Dear Marta,

The dose $\Phi=1/A$ that I proposed for amorphising your silicon with antimony is too low. Below are the wrong calculation, marked as such, the line that spoils it, and the corrected dose.

## The model

Antimony ions of 100 keV enter a cold silicon wafer. The premises are these:

1. Each ion makes one amorphous zone. Seen along the beam it has the projected area $A$, and it runs through the full thickness of the layer considered.
2. The zones are placed independently and uniformly over the wafer.
3. A point inside at least one zone is amorphous and stays so. A point outside all zones is crystalline. The low temperature enters as the premise that no zone recovers.

The dose $\Phi$ is the number of ions per unit area, and $f$ is the expected amorphous fraction of the projected area. I use an assumed zone area $A=$ 10 nm², so the doses below are the model's. Your target is $f_t=$ 0.99.

## Wrong attempt: do not use this dose

Let $N$ ions fall on an area $S$, so that $N=\Phi S$.

- **Wrong line 1.** Each ion makes an amorphous area $A$, so $N$ ions make an amorphous area $NA$.
- **Wrong line 2.** Division by $S$ gives
$$f=\frac{NA}{S}=A\Phi .$$
- **Wrong answer.** Amorphisation is complete, $f=1$, at $\Phi_w=1/A=$ 1.00 × 10¹³ cm⁻², and the target is met.

## The symptom

Double the dose. Wrong line 2 then gives $f=$ 2: the amorphous part of the wafer would be twice the wafer. A fraction of an area cannot exceed 1, and none of the three premises forbids the doubled dose. The fault therefore lies in the derivation.

## The faulty line

It is wrong line 1. The areas of zones add up to the area they cover if the zones do not overlap, and random placement lets them overlap.

Two ions already show this. Join opposite edges of the area $S$, so that all points are equivalent, and let $S$ be large enough for a zone to fit in without meeting itself. A given point escapes one zone with probability $1-A/S$ and both with probability $(1-A/S)^2$. The expected covered area is

$$S\left[1-\left(1-\frac{A}{S}\right)^2\right]=A+A-\frac{A^2}{S}.$$

Wrong line 1 says $A+A$. It counts the expected overlap $A^2/S$ twice.

## The mended derivation

Keep the joined edges and fix a point of the wafer. One ion leaves it crystalline with probability $1-A/S$. The ions are independent, so $N$ of them leave it crystalline with probability $(1-A/S)^N$. All points are equivalent, so this probability is also the expected crystalline fraction.

Now let the area grow at fixed dose. With $S=N/\Phi$,

$$1-f=\lim_{N\to\infty}\left(1-\frac{A\Phi}{N}\right)^N=e^{-A\Phi},$$

and therefore

$$\boxed{f=1-e^{-A\Phi}},\qquad \boxed{\Phi=-\frac{\ln(1-f)}{A}}\quad(0\le f<1).$$

Since $e^{-A\Phi}$ is positive at every finite dose, $f=1$ is not reached at any finite dose. "Complete" has to be replaced by a target such as your $f_t$.

A second route gives the same law. When the fraction $f$ is already amorphous, a new zone lands on fresh crystal with an expected area $A(1-f)$, because its position is independent of the earlier ones. Hence

$$\frac{df}{d\Phi}=A(1-f),\qquad A\Phi=\int_0^{f}\frac{df'}{1-f'}=-\ln(1-f).$$

Wrong line 2 is what remains if the factor $1-f$ is replaced by 1. It is the tangent to the correct curve at zero dose.

Replacing the factor $1-f$ by 1 separates the two curves plotted here against the dose for $A=$ 10 nm², with the wrong line cut off at $f=1$. They leave zero dose together, but at $\Phi_w$ the correct curve has reached only 0.632. It meets your target $f_t=$ 0.99 at 4.61 × 10¹³ cm⁻².

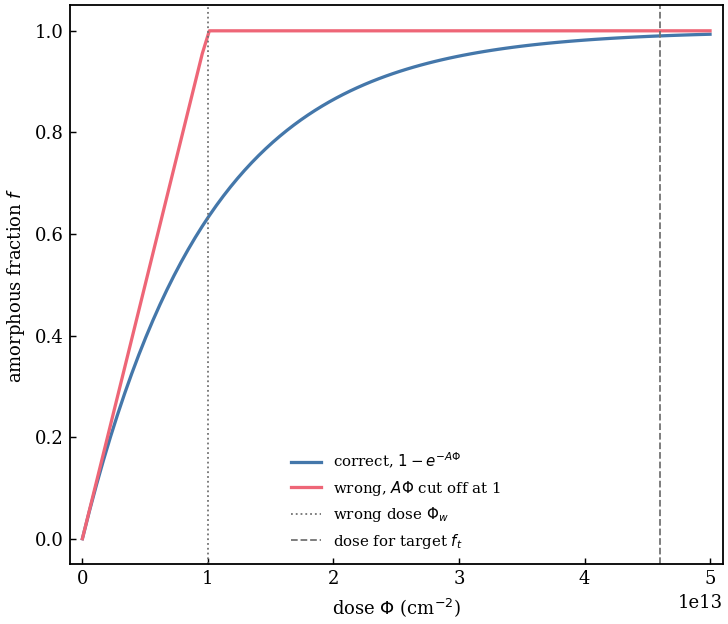

## Where the missing area went

At $\Phi=1/A$ the total area of all zones does equal the area of the wafer. The mean number of zones over a point is then 1, but the number varies from point to point. In the limit of large $S$ it follows the Poisson distribution

$$P_k=e^{-x}\frac{x^k}{k!},\qquad x=A\Phi .$$

A point under $k\ge1$ zones needed one of them, and the other $k-1$ were spent on amorphous material. The expected area spent in this way, as a fraction of the wafer, is

$$\sum_{k\ge1}(k-1)P_k=x-(1-e^{-x})=A\Phi-f .$$

At $x=1$ this equals $e^{-1}=$ 0.368, which is also the crystalline fraction $P_0$. The area wasted on repeated hits is the area still missing.

## Size of the error for your implant

| Dose (cm⁻²) | $A\Phi$, the wrong "fraction" | Correct $f$ |
|---|---|---|
| 1.00 × 10¹³ | 1 | 0.632 |
| 2.00 × 10¹³ | 2 | 0.865 |
| 3.00 × 10¹³ | 3 | 0.950 |
| 4.61 × 10¹³ | 4.61 | 0.990 |

At my wrong dose the layer is 63.2 percent amorphous. The remaining 36.8 percent is crystalline, which is 36.8 times what your target allows.

The correct dose for the target is

$$\Phi_t=-\frac{\ln(1-f_t)}{A},$$

that is, 4.61 × 10¹³ cm⁻². The wrong dose is too small by the factor

$$\frac{\Phi_t}{\Phi_w}=-\ln(1-f_t),$$

which is 4.61. The zone area cancels from this ratio. A different value of $A$ would shift both doses and leave the factor as it is.

For the dose integrator, suppose that each ion arrives with one elementary charge $e$ and that the measured current is the ion current alone. The collected charge per area is then $e\Phi$. The wrong setting is 1.60 × 10⁻⁶ C/cm², and the correct one is 7.38 × 10⁻⁶ C/cm².

A wafer that has already received $\Phi_w$ can be topped up. Under the same premises the crystalline fractions of successive implants multiply,

$$e^{-A\Phi_w}\,e^{-A(\Phi_t-\Phi_w)}=e^{-A\Phi_t}=1-f_t ,$$

so the second implant needs $\Phi_t-\Phi_w=$ 3.61 × 10¹³ cm⁻² at the same energy, with the wafer kept cold in between so that premise 3 still holds.

If you tighten the target later, each further reduction of the crystalline fraction by a factor of ten costs an additional dose $\ln(10)/A=$ 2.30 × 10¹³ cm⁻².

Jonas